\section*{Surface-selected or strain-selected texture?}

\textbf{Student:} Why should film thickness change the preferred texture of cubic Y-doped ZrO$_2$?

\textbf{Lecturer:} Compare energies per film area. Let texture 1 have (100) planes parallel to the substrate and texture 2 have (111) planes. $G_i$ sums the energies of the top surface and the substrate interface, and $M_i$ is the biaxial modulus. Premises: linear elasticity, the same equibiaxial strain $e\ne0$ at every thickness $h$, equal grain-boundary energies, and selection of the lower total energy. Then
\begin{equation}
F_i=G_i+M_ie^2h .
\end{equation}

\textbf{Student:} Elastic energy needs a factor $1/2$.

\textbf{Lecturer:} Each of two in-plane stresses $M_ie$ contributes $M_ie^2/2$; the free surface contributes no normal work. With $\Delta G=G_2-G_1>0$ and $\Delta M=M_1-M_2>0$,
\begin{equation}
F_1-F_2=\Delta G(\Pi-1),\qquad \Pi=\frac{\Delta M\,e^2h}{\Delta G}.
\end{equation}
Texture 1 wins for $\Pi<1$, texture 2 for $\Pi>1$. The crossover is
\begin{equation}
h_c=\frac{\Delta G}{\Delta M\,e^2}.
\end{equation}

\textbf{Student:} Couldn't dimensional analysis give that?

\textbf{Lecturer:} It gives $h_c=(\Delta G/\Delta M)f(e)$, because strain is dimensionless. Linear elasticity supplies $f=e^{-2}$.

\textbf{Student:} And the limits?

\textbf{Lecturer:} Small $h$, $|e|$ or $\Delta M$, or large $\Delta G$, means small $\Pi$: the leading term is $-\Delta G$, corrected by $+\Delta M e^2h$. The opposite limits make $\Pi$ large:
\begin{equation}
F_1-F_2=\Delta M e^2h\,(1-1/\Pi).
\end{equation}
With the other parameters fixed, the crossovers are $|e|_c=\sqrt{\Delta G/(\Delta M h)}$, $\Delta G_c=\Delta M e^2h$ and $\Delta M_c=\Delta G/(e^2h)$.

\textbf{Student:} You assumed $\Delta M>0$. Prove it.

\textbf{Lecturer:} Let $z$ be the normal strain. Axis symmetry sets the out-of-plane shears to zero. The energy densities are
\begin{equation}
\begin{aligned}
w_1&=\tfrac12C_{11}(2e^2+z^2)+C_{12}(e^2+2ez),\\
w_2&=\tfrac16B(2e+z)^2+\tfrac23C_{44}(z-e)^2,
\end{aligned}
\end{equation}
where $B=C_{11}+2C_{12}$. Minimising over $z$ gives $w_i=M_ie^2$, with
\begin{equation}
M_1=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad
M_2=\frac{6C_{44}B}{B+4C_{44}}.
\end{equation}
Setting $\delta=C_{11}-C_{12}-2C_{44}$,
\begin{equation}
\Delta M=\frac{B^2\delta}{C_{11}(3C_{11}-2\delta)} .
\end{equation}
For a stable crystal the denominator, $C_{11}(B+4C_{44})$, is positive, so $\Delta M>0$ requires $\delta>0$.

\textbf{Student:} So near isotropy the crossover runs away?

\textbf{Lecturer:} Yes, as $\delta\to0^+$:
\begin{equation}
h_c=\frac{3C_{11}^2\Delta G}{B^2e^2\delta}\left(1-\frac{2\delta}{3C_{11}}\right).
\end{equation}
At the soft-shear end, $C_{44}\to0^+$, $M_2=6C_{44}+O(C_{44}^2)$ and
\begin{equation}
h_c=\frac{\Delta G}{M_1e^2}\left[1+\frac{6C_{44}}{M_1}+O(C_{44}^2)\right].
\end{equation}

\textbf{Student:} Numbers, please.

\textbf{Lecturer:} For a model film, assume $C_{11}=400$, $C_{12}=100$ and $C_{44}=60$~GPa, $G_1=1.0$ and $G_2=1.1$~J\,m$^{-2}$, and $e=0.5$\%. Then $M_1=450$~GPa, $M_2=257$~GPa and $h_c=20.7$~nm.

At 5~nm, $\Pi=0.241$ and texture 1 is lower by 0.0759~J\,m$^{-2}$. At 50~nm, $\Pi=2.41$ and texture 2 is lower by 0.141~J\,m$^{-2}$.

\textbf{Student:} What if the strain is halved?

\textbf{Lecturer:} The crossover thickness quadruples, to 83.0~nm. The 50~nm film then returns to texture 1.

Which texture has the lower energy at a given strain and thickness? The curve shows $h_c$ against $e$ for the model film, with $\Delta G=0.100$~J\,m$^{-2}$ and $\Delta M=193$~GPa held fixed; texture 1 wins below it and texture 2 above. Of the three marked films, only the 50~nm film at $e=0.5$\% lies above the curve, and halving its strain to 0.25\% puts it below.

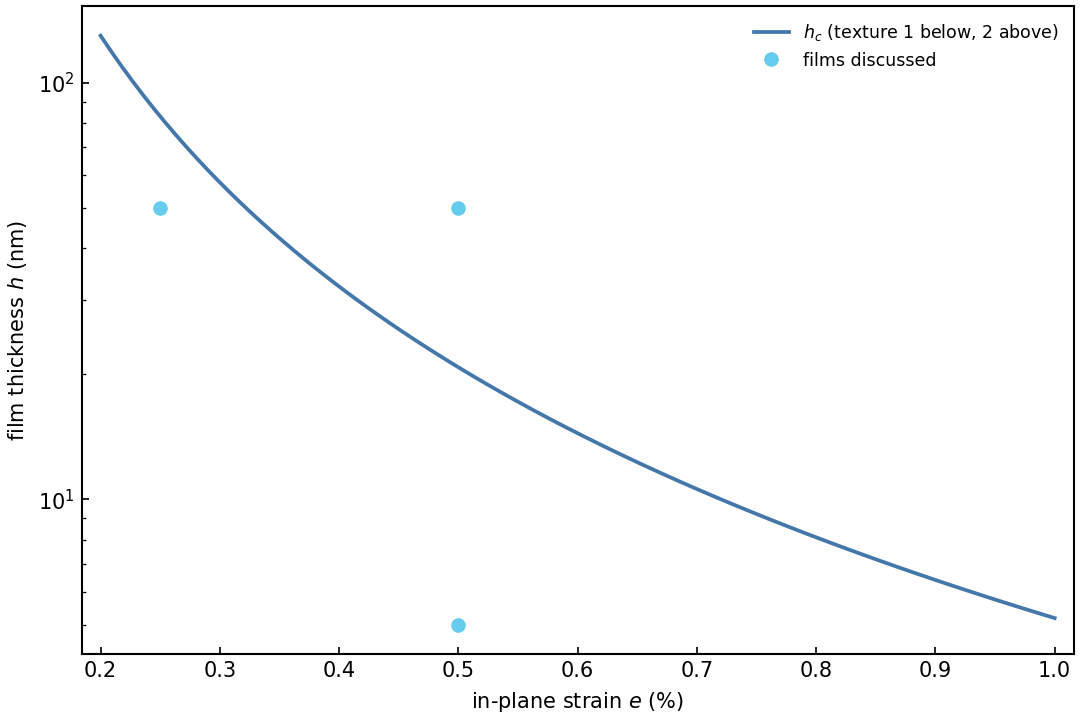

